## Slope loss of incremental-pulse programming by trap filling

The cell is a SONOS stack with uniform injection: channel, tunnel oxide, nitride traps, blocking oxide and gate. The following premises hold throughout.

- Stored electrons form a uniform sheet of charge $-Q$ per area, with $Q\ge 0$, at a fixed depth. The capacitance per area between the channel and the sheet is $C_t$, and that between the sheet and the gate is $C_b$.
- $V_T$ denotes the threshold shift from the state with empty traps, so $V_T=0$ at $Q=0$. Full traps hold $Q_m$ and give the shift $V_m$.
- $V_G$ is the programming voltage of the gate relative to the channel. The work-function difference and the band bending together take up a constant voltage $V_c$ during programming.
- Electrons enter from the channel and are either captured or pass to the gate. Captured electrons stay.

The programming slope is $S=dV_T/dV_G$, taken along the smooth curve through the threshold shifts read after successive pulses.

### Problem 1: The rate equation

The tunnel current density $J$ depends on the tunnel-oxide field alone, and $\ln J$ is linear in that field over the range used. The captured fraction of the current is $\eta_0(1-Q/Q_m)$. Find the equation for $dV_T/dt$.

**Solution.** Let $D_t$ be the magnitude of the electric displacement in the tunnel oxide. The field lines that leave the positive gate end partly on the stored electrons, so the displacement in the blocking layer is $D_t+Q$. The two voltage drops add to

$$V_G-V_c=\frac{D_t}{C_t}+\frac{D_t+Q}{C_b},$$

which gives

$$D_t=\frac{V_G-V_c-Q/C_b}{1/C_t+1/C_b}.$$

A stored charge $Q$ therefore requires an additional gate voltage $Q/C_b$ to restore the same field at the channel. This is the threshold shift:

$$V_T=\frac{Q}{C_b},\qquad V_m=\frac{Q_m}{C_b}.$$

The tunnel field is linear in $V_G-V_T$. Since $\ln J$ is linear in the field, there are constants $J_0$ and $v_0>0$ with

$$J=J_0\,e^{(V_G-V_T)/v_0}.$$

The constant $V_c$ is absorbed in $J_0$. Charge conservation in the sheet reads $dQ/dt=\eta_0(1-Q/Q_m)J$. Division by $C_b$ gives

$$\boxed{\frac{dV_T}{dt}=A\left(1-\frac{V_T}{V_m}\right)e^{(V_G-V_T)/v_0}},\qquad A=\frac{\eta_0J_0}{C_b}.$$

Stored charge acts twice: it lowers the tunnel field through the exponential, and it lowers the capture efficiency through the bracket.

### Problem 2: Unit slope without filling

Let $V_m\to\infty$ at fixed $A$. Pulse $n$ has the duration $t_p$ and the height $G_n=G_0+n\,\Delta$, with $\Delta>0$ and $n=1,2,\dots$ The shift is $V_0$ before the first pulse and $V_n$ after pulse $n$. Find the slope that the pulse train approaches.

**Solution.** During pulse $n$ the gate voltage is constant, and the rate equation without its bracket separates:

$$e^{V_T/v_0}\,dV_T=A\,e^{G_n/v_0}\,dt.$$

Integration over the pulse gives

$$e^{V_n/v_0}-e^{V_{n-1}/v_0}=\frac{At_p}{v_0}\,e^{G_n/v_0}.$$

Write $\delta=\Delta/v_0$. The sum over pulses contains the geometric series

$$\sum_{k=1}^{n}e^{G_k/v_0}=e^{G_n/v_0}\,\frac{1-e^{-n\delta}}{1-e^{-\delta}}.$$

With $B=At_p/[v_0(1-e^{-\delta})]$, the result is

$$e^{(V_n-G_n)/v_0}=B+e^{-n\delta}\left[e^{(V_0-G_0)/v_0}-B\right].$$

The second term decays with the pulse number. The difference $V_n-G_n$ then tends to the constant $v_0\ln B$, so each step $\Delta$ of the gate raises the threshold by $\Delta$. The slope tends to 1 for any step height. A slope below 1 in the settled train of the full model must therefore come from the factor $1-V_T/V_m$.

### Problem 3: The pulse train with filling

Restore the finite $V_m$. Find the relation between $V_n$ and $G_n$, using the exponential integral

$$E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du,\qquad x>0.$$

**Solution.** Measure the remaining room for charge by

$$x=\frac{V_m-V_T}{v_0}.$$

Then $dV_T=-v_0\,dx$ and $1-V_T/V_m=v_0x/V_m$. The separated rate equation for pulse $n$ becomes

$$\frac{e^{V_T/v_0}\,dV_T}{1-V_T/V_m}=-V_m\,e^{V_m/v_0}\,\frac{e^{-x}}{x}\,dx=A\,e^{G_n/v_0}\,dt.$$

Since $dE_1/dx=-e^{-x}/x$, integration over the pulse yields

$$V_m\,e^{V_m/v_0}\left[E_1(x_n)-E_1(x_{n-1})\right]=At_p\,e^{G_n/v_0}.$$

The right side has the same form as in Problem 2, so the same geometric series applies. The sum over pulses is

$$E_1(x_n)=c\,e^{G_n/v_0}+K,$$

with

$$c=\frac{At_p\,e^{-V_m/v_0}}{V_m(1-e^{-\delta})},\qquad K=E_1(x_0)-c\,e^{G_0/v_0}.$$

The constant $K$ carries the memory of the start. The first term grows by the factor $e^\delta$ with each pulse, while $K$ stays fixed. The train is called settled when $|K|$ is small compared with $E_1(x_n)$. It then obeys

$$\boxed{E_1(x_n)=c\,e^{G_n/v_0}}.$$

The step height and the pulse duration enter through $c$ alone. A change of $c$ shifts the curve $V_T(V_G)$ along the $V_G$ axis and leaves its slope at a given $V_T$ unchanged.

### Problem 4: The slope and its first-order form

Find $S$ for the settled train, expand it for $V_m-V_T\gg v_0$, and bound the error.

**Solution.** Differentiate $E_1(x)=c\,e^{V_G/v_0}$ with respect to $V_G$. Because $dx/dV_G=-S/v_0$,

$$\frac{e^{-x}}{x}\,\frac{S}{v_0}=\frac{c\,e^{V_G/v_0}}{v_0}=\frac{E_1(x)}{v_0}.$$

Hence

$$S=x\,e^x E_1(x).$$

The substitution $u=x+t$ in $E_1$ turns this into

$$S=\int_0^\infty\frac{x}{x+t}\,e^{-t}\,dt.$$

The fraction can be split without approximation:

$$\frac{x}{x+t}=1-\frac{t}{x}+\frac{t^2}{x(x+t)}.$$

With $\int_0^\infty e^{-t}dt=\int_0^\infty t\,e^{-t}dt=1$, the slope is

$$S=1-\frac1x+\rho,\qquad \rho=\int_0^\infty\frac{t^2e^{-t}}{x(x+t)}\,dt.$$

The integrand of $\rho$ is positive for $t>0$ and is smaller than $t^2e^{-t}/x^2$. Since $\int_0^\infty t^2e^{-t}dt=2$, it follows that $0<\rho<2/x^2$. In the original variables,

$$\boxed{\frac{dV_T}{dV_G}=1-\frac{v_0}{V_m-V_T}+\rho,\qquad 0<\rho<2\left(\frac{v_0}{V_m-V_T}\right)^2}.$$

To first order in $v_0/(V_m-V_T)$ the slope loss is $v_0/(V_m-V_T)$. The first-order formula overestimates the loss, because $\rho$ is positive.

### Problem 5: The same slope from a slow balance

Replace the pulse train by a smooth ramp $V_G=G_0+rt$ with $r>0$. Derive the first-order slope without integrating the rate equation, and show to which order the neglect of $dS/dV_G$ is justified.

**Solution.** Division of the rate equation by $r$ gives

$$S=\frac Ar\left(1-\frac{V_T}{V_m}\right)e^{(V_G-V_T)/v_0}.$$

Take the logarithm and differentiate with respect to $V_G$:

$$\frac1S\frac{dS}{dV_G}=\frac{1-S}{v_0}-\frac{S}{V_m-V_T}.$$

The first term on the right is the growth of the tunnel current when the threshold lags behind the gate. The second is the fall of the capture efficiency. When $S$ varies slowly, the two balance. Setting the left side to zero gives

$$S_b=\frac{V_m-V_T}{V_m-V_T+v_0}=\frac{x}{x+1}.$$

Its expansion is $S_b=1-1/x+1/x^2-\dots$, in agreement with Problem 4 to first order.

To judge the neglected term, integrate the ramp equation as in Problem 3. The result is again $E_1(x)=c'e^{V_G/v_0}+K'$, with constants $c'$ and $K'$. The settled ramp, with $K'$ dropped, therefore has the same slope $S=x\,e^xE_1(x)$. Along it $dS/dV_G=-(S/v_0)\,dS/dx$, so the logarithmic equation multiplied by $v_0$ reads

$$-\frac{dS}{dx}=1-S-\frac Sx.$$

The integral form of $S$ gives

$$\frac{dS}{dx}=\int_0^\infty\frac{t\,e^{-t}}{(x+t)^2}\,dt,\qquad 0<\frac{dS}{dx}<\frac1{x^2}.$$

The neglected term is of second order, so the balance fixes the first-order loss. It does not fix the second-order coefficient. One more division step in Problem 4,

$$\frac{t^2}{x(x+t)}=\frac{t^2}{x^2}-\frac{t^3}{x^2(x+t)},$$

gives $S=1-1/x+2/x^2-\dots$, whereas $S_b$ has $1/x^2$ in place of $2/x^2$.

The balance also supplies a lower bound. Solving the equation for $S$ gives

$$S=\frac{x}{x+1}\left(1+\frac{dS}{dx}\right)>\frac{x}{x+1}.$$

### Problem 6: A SONOS cell

A model SONOS cell has the full-trap shift $V_m=6$ V and $v_0=0.4$ V. Its traps are empty before the first pulse, and the start voltage satisfies $c\,e^{G_0/v_0}\le E_1(V_m/v_0)$.

1. Check that the train has settled at $V_T=2$ V.
2. Find the slope at $V_T=2$, 3, 4 and 5 V.
3. Find the threshold gain of the next pulse after a reading of 3 V, for gate steps of 0.3 V.
4. Find the gate-voltage rise that moves the threshold shift from 2 V to 4 V.
5. Find a range of $V_T$ in which the slope loss is sure to stay below 0.15.

**Solution.**

**1. Settling.** The start condition gives $0\le K<E_1(V_m/v_0)$. If $K$ is kept in the differentiation of Problem 4, the slope becomes $x\,e^x[E_1(x)-K]$. The start thus lowers the slope by the relative amount $K/E_1(x)$. At $V_T=2$ V this amount is below

$$\frac{E_1(V_m/v_0)}{E_1(x)}=0.00462.$$

For larger $V_T$ the bound is smaller still, since $E_1(x)$ grows as $x$ falls. The settled formulas are used from here on.

**2. Slopes.** The table compares the first-order result, the balance of Problem 5 and the full settled slope.

| $V_T$ (V) | $x$ | $1-1/x$ | $x/(x+1)$ | $x\,e^xE_1(x)$ |
|---|---|---|---|---|
| 2 | 10 | 0.900 | 0.909 | 0.916 |
| 3 | 7.50 | 0.867 | 0.882 | 0.893 |
| 4 | 5 | 0.800 | 0.833 | 0.852 |
| 5 | 2.50 | 0.600 | 0.714 | 0.759 |

At $V_T=3$ V the first-order formula gives

$$\frac{dV_T}{dV_G}\approx1-\frac{v_0}{V_m-V_T}=0.867.$$

The full slope exceeds this by 0.0260, within the bound $2/x^2=0.0356$. At $V_T=5$ V the excess is 0.159. The condition $V_m-V_T\gg v_0$ is weaker there, since $x$ has dropped to 2.50.

The threshold shift $V_T$ is varied in the figure at fixed $V_m=6$ V and $v_0=0.4$ V, for the full settled slope and its two approximations. All three curves fall as the traps fill, with the full slope always the highest. The first-order curve lies lowest, and its distance from the full slope widens strongly as $V_T$ approaches $V_m$.

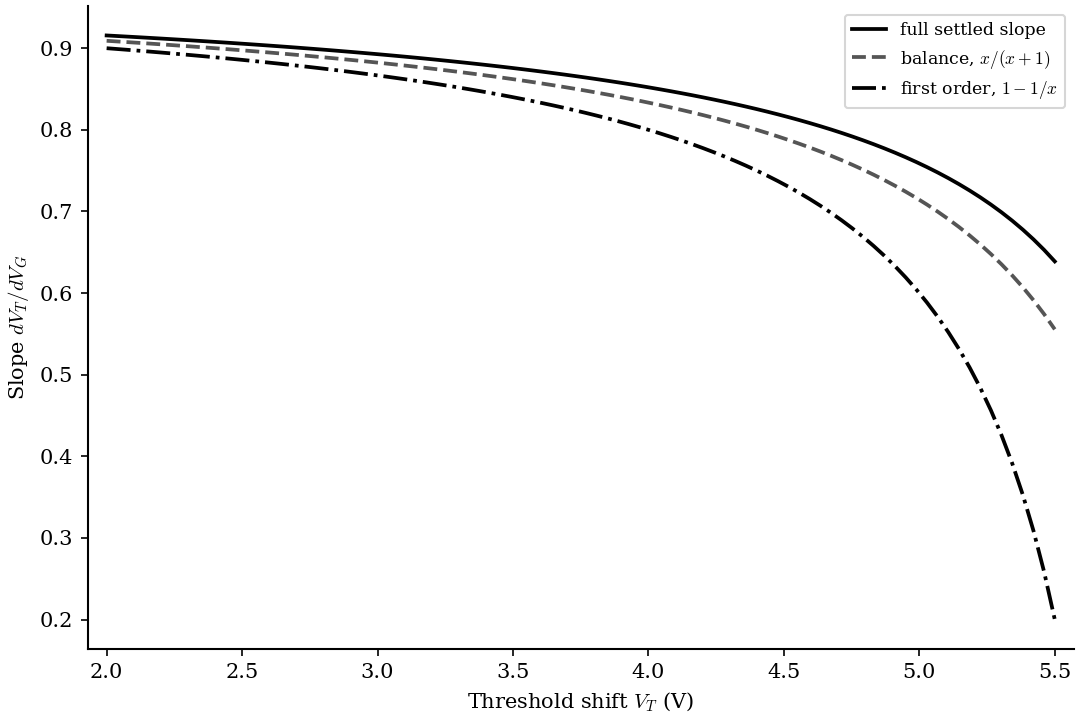

**3. The next pulse.** Successive readings of the settled train satisfy

$$E_1(x_{n+1})=e^{\Delta/v_0}E_1(x_n).$$

Starting from $x_n=7.50$, the root is $x_{n+1}=6.83$. The threshold gain is

$$V_{n+1}-V_n=v_0(x_n-x_{n+1})=0.267\ \text{V}.$$

The first-order slope at the starting point, multiplied by the step, gives 0.260 V. Without filling, the settled gain would equal the full step of 0.3 V.

**4. Gate-voltage rise.** Let $x_a$ and $x_c$ belong to the shifts $V_a=2$ V and $V_c'=4$ V. The settled relation gives

$$\Delta V_G=v_0\ln\frac{E_1(x_c)}{E_1(x_a)}=2.25\ \text{V}.$$

The threshold moves by 2 V, so filling costs an additional gate voltage of 0.248 V. The bound $S>x/(x+1)$ gives $dV_G/dV_T=1/S<1+1/x$. Integration over $V_T$ limits the additional voltage to less than

$$v_0\ln\frac{V_m-V_a}{V_m-V_c'}=0.277\ \text{V}.$$

**5. Range for a given loss.** Let the permitted loss be $\ell=0.15$. Problem 4 gives $1-S<v_0/(V_m-V_T)$. The loss therefore stays below $\ell$ whenever

$$V_T\le V_m-\frac{v_0}{\ell}=3.33\ \text{V}.$$

This condition is sufficient for the settled train, because the first-order formula overestimates the loss.